# Normalisation freedom and step rescaling in the linear method

**Conventions.** Wave functions and parameters $p=(p_1,\dots,p_M)$ are real, and the Hamiltonian $H$ is real and symmetric. The trial function $\chi(p)$ is smooth in $p$ and nonzero almost everywhere in configuration space. Its normalised form is $\Psi(p)=\chi/\lVert\chi\rVert$. At the current parameters $p^0$,

$$\Psi_0=\Psi(p^0),\qquad \Psi_i=\left.\frac{\partial\Psi}{\partial p_i}\right|_{p^0}.$$

These $M+1$ functions are taken to be linearly independent, with finite matrix elements that carry no sampling noise. Angles are in radians.

## Problem 1. The linear step

Show that $\Psi_i$ is orthogonal to $\Psi_0$, and write $S_{ij}=\langle\Psi_i|\Psi_j\rangle$ as a Monte Carlo average. Minimise the energy of

$$\Psi_{\rm lin}=\Psi_0+\sum_i dq_i\,\Psi_i$$

and find its norm.

**Solution.** Differentiating $\langle\Psi|\Psi\rangle=1$ gives $\langle\Psi_0|\Psi_i\rangle=0$.

Let $O_i=\partial_i\chi/\chi$, and let $\langle\cdots\rangle$ denote an average over the density $\Psi_0^2$. Then $\partial_i\lVert\chi\rVert=\lVert\chi\rVert\langle O_i\rangle$, so

$$\Psi_i=(O_i-\langle O_i\rangle)\Psi_0,\qquad S_{ij}=\langle O_iO_j\rangle-\langle O_i\rangle\langle O_j\rangle .$$

Linear independence makes $S$ positive definite.

Put $E_0=\langle\Psi_0|H|\Psi_0\rangle$, $g_i=\langle\Psi_i|H|\Psi_0\rangle$ and $K_{ij}=\langle\Psi_i|H|\Psi_j\rangle$. The Rayleigh–Ritz principle in the span of $\Psi_0$ and the $\Psi_i$ gives

$$\begin{pmatrix}E_0&g^T\\ g&K\end{pmatrix}\begin{pmatrix}1\\ dq\end{pmatrix}=E_{\rm lin}\begin{pmatrix}1&0\\0&S\end{pmatrix}\begin{pmatrix}1\\ dq\end{pmatrix}.\tag{1}$$

Take the lowest eigenvalue. Assume that it is nondegenerate and that its eigenvector has a nonzero $\Psi_0$ component, which is scaled to 1. The cross terms in the norm vanish by orthogonality:

$$\lVert\Psi_{\rm lin}\rVert=r=\sqrt{1+Q},\qquad Q=dq^TS\,dq .\tag{2}$$

## Problem 2. The normalisation freedom

Replace $\Psi$ by $\tilde\Psi(p)=N(p)\Psi(p)$, with $N$ smooth and positive and $N(p^0)=1$. Find the step $dp$ that the linear method gives for $\tilde\Psi$. Which $N$ suits parameters that enter $\chi$ linearly?

**Solution.** The factor $N$ cancels from the energy at every $p$. It changes the derivatives:

$$\tilde\Psi_i=\Psi_i+n_i\Psi_0,\qquad n_i=\partial_iN(p^0).$$

Any vector $n$ can be realised, for example by $N=\exp[n\cdot(p-p^0)]$.

The span is unchanged, so the minimising function is the same up to a factor $c$:

$$\Psi_0+\sum_i dp_i\,\tilde\Psi_i=c\,\Psi_{\rm lin}.$$

The coefficients of $\Psi_i$ give $dp=c\,dq$. The coefficient of $\Psi_0$ gives $1+n\cdot dp=c$. Hence $c\,(1-n\cdot dq)=1$, and for $n\cdot dq\ne1$

$$dp=\frac{dq}{1-n\cdot dq}.\tag{3}$$

The update is $p^0\to p^0+dp$. The normalisation leaves the line of the step and $E_{\rm lin}$ unchanged, but it moves the point reached on that line.

If $\chi$ is linear in $p$, scale it so that $\lVert\chi(p^0)\rVert=1$ and choose $N=\lVert\chi(p)\rVert$, which means $n_i=\langle O_i\rangle$. Then $\tilde\Psi=\chi$ equals its own first-order expansion, and the updated function is $c\,\Psi_{\rm lin}$.

For nonlinear parameters, $\tilde\Psi(p^0+dp)=c\,\Psi_{\rm lin}+O(|dp|^2)$. The remainder is not controlled by (1), and a further condition is needed to fix $n$.

## Problem 3. Fixing the normalisation

Treat all parameters as nonlinear. For $0\le\xi\le1$, require every $\tilde\Psi_i$ to be orthogonal to

$$\Phi_\xi=\xi\,\frac{\Psi_0}{\lVert\Psi_0\rVert}+(1-\xi)\,\frac{\Psi_{\rm lin}}{\lVert\Psi_{\rm lin}\rVert}.$$

Find $n$ and $dp$.

**Solution.** Use $\lVert\Psi_0\rVert=1$, $\langle\Psi_{\rm lin}|\Psi_0\rangle=1$ and $\langle\Psi_{\rm lin}|\Psi_i\rangle=(S\,dq)_i$:

$$\langle\Phi_\xi|\Psi_0\rangle=\xi+\frac{1-\xi}{r},\qquad \langle\Phi_\xi|\Psi_i\rangle=\frac{1-\xi}{r}\,(S\,dq)_i .$$

The first overlap is positive. The condition $\langle\Phi_\xi|\Psi_i\rangle+n_i\langle\Phi_\xi|\Psi_0\rangle=0$ therefore has the unique solution

$$n_i=-\frac{(1-\xi)\,(S\,dq)_i}{(1-\xi)+\xi r}.$$

Contracting with $dq$ turns $(S\,dq)_i$ into $Q$. Insert the result in (3):

$$\boxed{dp=\frac{dq}{D_\xi},\qquad D_\xi=1+\frac{(1-\xi)\,Q}{(1-\xi)+\xi\sqrt{1+Q}}}\tag{4}$$

Since $Q\ge0$, $D_\xi\ge1$. The denominator in (3) cannot vanish, and the step is neither reversed nor lengthened relative to $dq$. One solution of (1) serves for every $\xi$.

## Problem 4. Three choices and their step lengths

Evaluate (4) for $\xi=1$, $1/2$ and $0$, and characterise $c\,\Psi_{\rm lin}$ in each case. Find how the length $\ell=\sqrt{dp^TS\,dp}$ depends on $\xi$ and $Q$.

**Solution.** With $Q=r^2-1$,

$$D_\xi=r\,\frac{\xi+(1-\xi)r}{(1-\xi)+\xi r},\qquad c=\frac1{D_\xi},\qquad \ell=\frac{\sqrt Q}{D_\xi}.\tag{5}$$

- **$\xi=1$:** $D=1$ and $dp=dq$. The change $c\,\Psi_{\rm lin}-\Psi_0$ is orthogonal to $\Psi_0$. The length $\ell=\sqrt Q$ has no upper bound.
- **$\xi=1/2$:** $D=r$ and $dp=dq/\sqrt{1+Q}$. The function $c\,\Psi_{\rm lin}$ has the same norm as $\Psi_0$. The length obeys $\ell<1$.
- **$\xi=0$:** $D=r^2$ and $dp=dq/(1+Q)$. The value $c=1/r^2$ minimises $\lVert c\,\Psi_{\rm lin}-\Psi_0\rVert^2=c^2r^2-2c+1$. The length $\ell=\sqrt Q/(1+Q)$ has its maximum $1/2$ at $Q=1$.

Differentiating (5),

$$\frac{\partial D_\xi}{\partial\xi}=-\frac{rQ}{[(1-\xi)+\xi r]^2}.$$

For $Q>0$ the step thus grows monotonically with $\xi$.

For small $Q$, $D_\xi=1+(1-\xi)Q+O(Q^2)$, so the choices first differ at third order in $dq$. For $Q\to\infty$ and $\xi<1$, $\ell\to\xi/(1-\xi)$.

## Problem 5. The step in terms of an angle

Express $\ell$ through the angle $\Theta$ between $\Psi_0$ and $\Psi_{\rm lin}$, and expand it for small $\Theta$.

**Solution.** By (2), $\cos\Theta=1/r$. Hence $Q=\tan^2\Theta$ with $0\le\Theta<\pi/2$, and (5) becomes

$$\ell=f_\xi(\Theta)=\sin\Theta\;\frac{\xi+(1-\xi)\cos\Theta}{(1-\xi)+\xi\cos\Theta}.\tag{6}$$

The three choices give

$$f_1=\tan\Theta,\qquad f_{1/2}=\sin\Theta,\qquad f_0=\sin\Theta\cos\Theta .$$

Divide $\tan\Theta=\Theta+\Theta^3/3+O(\Theta^5)$ by $D_\xi=1+(1-\xi)\Theta^2+O(\Theta^4)$:

$$f_\xi(\Theta)=\Theta+\left(\xi-\tfrac23\right)\Theta^3+O(\Theta^5).\tag{7}$$

The cubic term vanishes at $\xi=2/3$, where

$$f_{2/3}=\sin\Theta\,\frac{2+\cos\Theta}{1+2\cos\Theta}=\Theta+\frac{\Theta^5}{45}+O(\Theta^7).$$

## Problem 6. A mixing angle as the parameter

Let $\Psi(\kappa)=\cos\kappa\;u+\sin\kappa\;v$, with $u$ and $v$ orthonormal. Within this plane $H$ has two eigenvalues separated by $\Delta>0$, and the lower eigenvector is $\Psi(\kappa_*)$. Start at $\kappa_0$, with $\theta=\kappa_*-\kappa_0$ and $0<\theta<\pi/2$. Find the angle $\theta'$ that remains after one step, and decide whether the energy falls.

**Solution.** The derivative $\Psi_1=-\sin\kappa_0\,u+\cos\kappa_0\,v$ has unit norm, so $S=1$. Also

$$\Psi(\kappa_0+x)=\cos x\;\Psi_0+\sin x\;\Psi_1 .$$

The functions $\Psi_0$ and $\Psi_1$ span the whole plane, so (1) returns $\Psi_{\rm lin}\propto\Psi(\kappa_*)$. Therefore $dq=\tan\theta$, $\Theta=\theta$ and $dp=f_\xi(\theta)$, whereas the step that reaches the minimum is $\theta$. By (7),

$$\theta'=\theta-f_\xi(\theta)=\left(\tfrac23-\xi\right)\theta^3+O(\theta^5).\tag{8}$$

The leading errors are $-\theta^3/3$ for the tan form, $\theta^3/6$ for the sin form and $2\theta^3/3$ for the sin–cos form.

The weight of the upper eigenvector is $\sin^2\theta$ before the step. The energy above the minimum thus changes from $\Delta\sin^2\theta$ to $\Delta\sin^2\theta'$.

**Case $\xi\le1/2$.** Monotonicity in $\xi$ gives $0<f_\xi(\theta)\le\sin\theta<\theta$. So $0<\theta'<\theta$, and the energy falls. Under iteration the remaining angles decrease to a limit at which $f_\xi=0$, and that limit is zero.

**Case $\xi=1$.** The step overshoots, because $\tan\theta>\theta$. The condition $|\theta'|<\theta$ is equivalent to $\tan\theta<2\theta$. Since $\tan\theta/\theta$ increases on the interval, this means $\theta<\theta_c$, where the root of $\tan\theta_c=2\theta_c$ is $\theta_c$ = 1.166. If instead $2\theta<\tan\theta<\pi$, then $\theta<|\theta'|<\pi-\theta$, and the step raises the energy.

## Problem 7. The bonding orbital of a LiH model

Model the valence shell of the LiH molecule by two orthonormal orbitals, $u$ on Li and $v$ on H, with the Li core frozen. In the basis $(u,v)$ the one-electron Hamiltonian is

$$h=\begin{pmatrix}\delta/2&-t\\-t&-\delta/2\end{pmatrix}.$$

Take the assumed values $\delta$ = 5 eV and $t$ = 2 eV. All numbers that follow belong to this model.

Optimise the one-electron orbital $\varphi(\kappa)=\cos\kappa\;u+\sin\kappa\;v$ by one step. Compare $\xi=1$, $2/3$, $1/2$ and $0$ for two starts: A, equal mixing, $\kappa_0=\pi/4$; B, the pure Li orbital, $\kappa_0=0$.

**Solution.** The orbital energy is

$$\varepsilon(\kappa)=\frac\delta2\cos2\kappa-t\sin2\kappa=-\frac\Delta2\cos2(\kappa-\kappa_*),$$

with

$$\Delta=\sqrt{\delta^2+4t^2},\qquad \kappa_*=\frac\pi2-\frac12\arctan\frac{2t}{\delta}.$$

This gives $\Delta$ = 6.40 eV and $\kappa_*$ = 1.233. Problem 6 applies with $H=h$. "Excess" below means the energy above the minimum.

- Start A: $\theta$ = 0.4480, $Q$ = 0.231, initial excess 1.20 eV.
- Start B: $\theta$ = 1.233, $Q$ = 8.13, initial excess 5.70 eV.

After one step:

| $\xi$ | Form of $dp$ | A: $dp$ | A: excess (eV) | B: $dp$ | B: excess (eV) |
|---|---|---|---|---|---|
| 1 | $\tan\theta$ | 0.4806 | 0.00680 | 2.851 | 6.39 |
| 2/3 | $f_{2/3}(\theta)$ | 0.4484 | 1.11 × 10⁻⁶ | 1.323 | 0.0518 |
| 1/2 | $\sin\theta$ | 0.4332 | 0.00141 | 0.9436 | 0.523 |
| 0 | $\sin\theta\cos\theta$ | 0.3904 | 0.0212 | 0.3123 | 4.06 |

From A, $\theta<\theta_c$ and all four steps lower the energy. The excess increases in the order $\xi=2/3$, $1/2$, $1$, $0$, which is the order of $|2/3-\xi|$ in (8).

From B, $2\theta<\tan\theta<\pi$. The unscaled step raises the energy, although $\Psi_{\rm lin}$ is proportional to the ground state of $h$. The three rescaled steps lower it. From both starts the sin form leaves the smallest excess among the tan, sin and sin–cos forms.

The four steps $dp=f_\xi(\theta)$ for the single orbital are compared in the figure with the line $dp=\theta$, which reaches the minimum, and the line $dp=2\theta$, which leaves the energy unchanged. The curve for $\xi=2/3$ stays closest to $dp=\theta$, while the sin and sin–cos forms fall increasingly short as $\theta$ grows. The tan form crosses $dp=2\theta$ at $\theta_c$ = 1.166, between starts A and B, and raises the energy for $\theta_c<\theta<\arctan\pi$, an interval that contains start B.

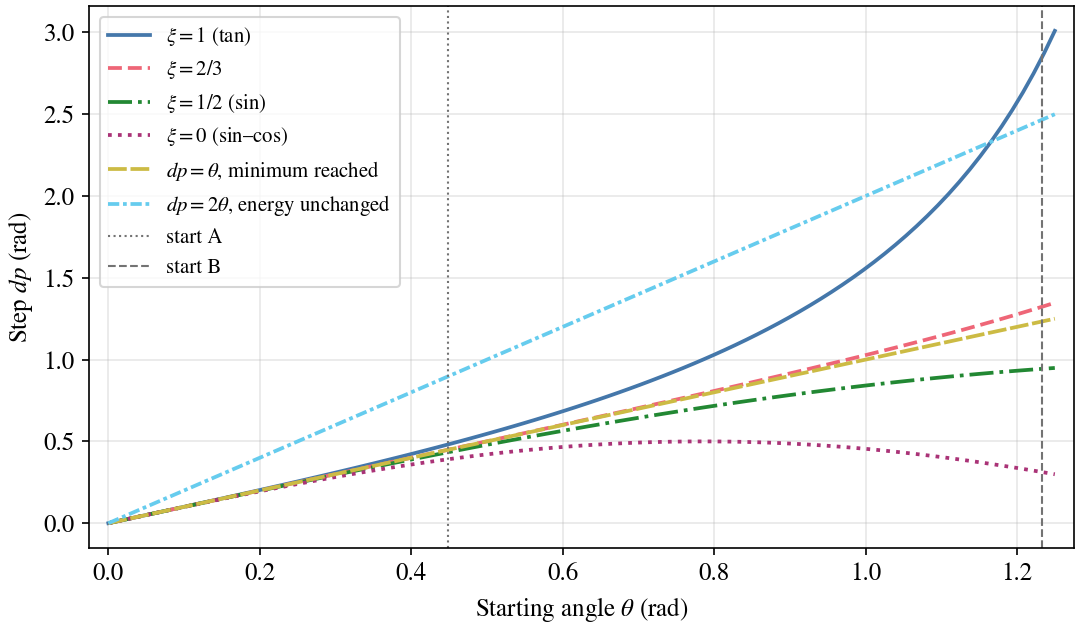

## Problem 8. The valence pair of the LiH model

Put two electrons in $\varphi(\kappa)$ as a spin singlet, with $H=h(1)+h(2)$ and no interaction. The spatial function is $\Psi=\varphi(1)\varphi(2)$. For $0<\theta<\pi/4$, find $dp$ and its cubic error. Evaluate the step from start A.

**Solution.** Write $\varphi'=d\varphi/d\kappa$, and take $\varphi$ and $\varphi'$ at $\kappa_0$. Then $\Psi_1=\varphi'\varphi+\varphi\varphi'$ and $S=2$. The rotated pair is

$$\Psi(\kappa_0+x)=\cos^2x\;\Psi_0+\sin x\cos x\;\Psi_1+\sin^2x\;\varphi'\varphi' .$$

The last term lies outside the span of $\Psi_0$ and $\Psi_1$, so $\Theta$ has to be found anew from (1).

The one-electron elements are

$$\langle\varphi|h|\varphi\rangle=-\langle\varphi'|h|\varphi'\rangle=-\frac\Delta2\cos2\theta,\qquad \langle\varphi|h|\varphi'\rangle=-\frac\Delta2\sin2\theta .$$

In the orthonormal basis $(\Psi_0,\Psi_1/\sqrt2)$ the Hamiltonian becomes

$$-\Delta\begin{pmatrix}\cos2\theta&\sin2\theta/\sqrt2\\ \sin2\theta/\sqrt2&0\end{pmatrix}.$$

Its lower eigenvector is $(\cos\Theta,\sin\Theta)$, with $\tan2\Theta=\sqrt2\,\tan2\theta$ and $0<\Theta<\pi/4$. Thus $dq=\tan\Theta/\sqrt2$ and $Q=2\,dq^2=\tan^2\Theta$. Since $\ell=\sqrt2\,dp$, (6) gives

$$dp=\frac{f_\xi(\Theta)}{\sqrt2}.$$

Insert $\Theta=\sqrt2\,(\theta-\tfrac43\theta^3)+O(\theta^5)$ in (7):

$$\theta'=\theta-dp=\left(\tfrac83-2\xi\right)\theta^3+O(\theta^5).$$

The excess of the pair after the step is $2\Delta\sin^2\theta'$. From start A, $\Theta$ = 0.5280 and $Q$ = 0.340. The step that reaches the minimum is 0.4480, and the initial excess is 2.40 eV.

| $\xi$ | Form of $\sqrt2\,dp$ | $dp$ | Excess (eV) |
|---|---|---|---|
| 1 | $\tan\Theta$ | 0.4124 | 0.0162 |
| 2/3 | $f_{2/3}(\Theta)$ | 0.3740 | 0.0700 |
| 1/2 | $\sin\Theta$ | 0.3562 | 0.108 |
| 0 | $\sin\Theta\cos\Theta$ | 0.3077 | 0.250 |

All four steps fall short and lower the energy, and the tan form comes closest. The best $\xi$ therefore depends on how the parameter enters the wave function. For the single orbital the cubic error vanishes at $\xi=2/3$. For the doubly occupied orbital its coefficient is positive throughout $0\le\xi\le1$ and smallest at $\xi=1$.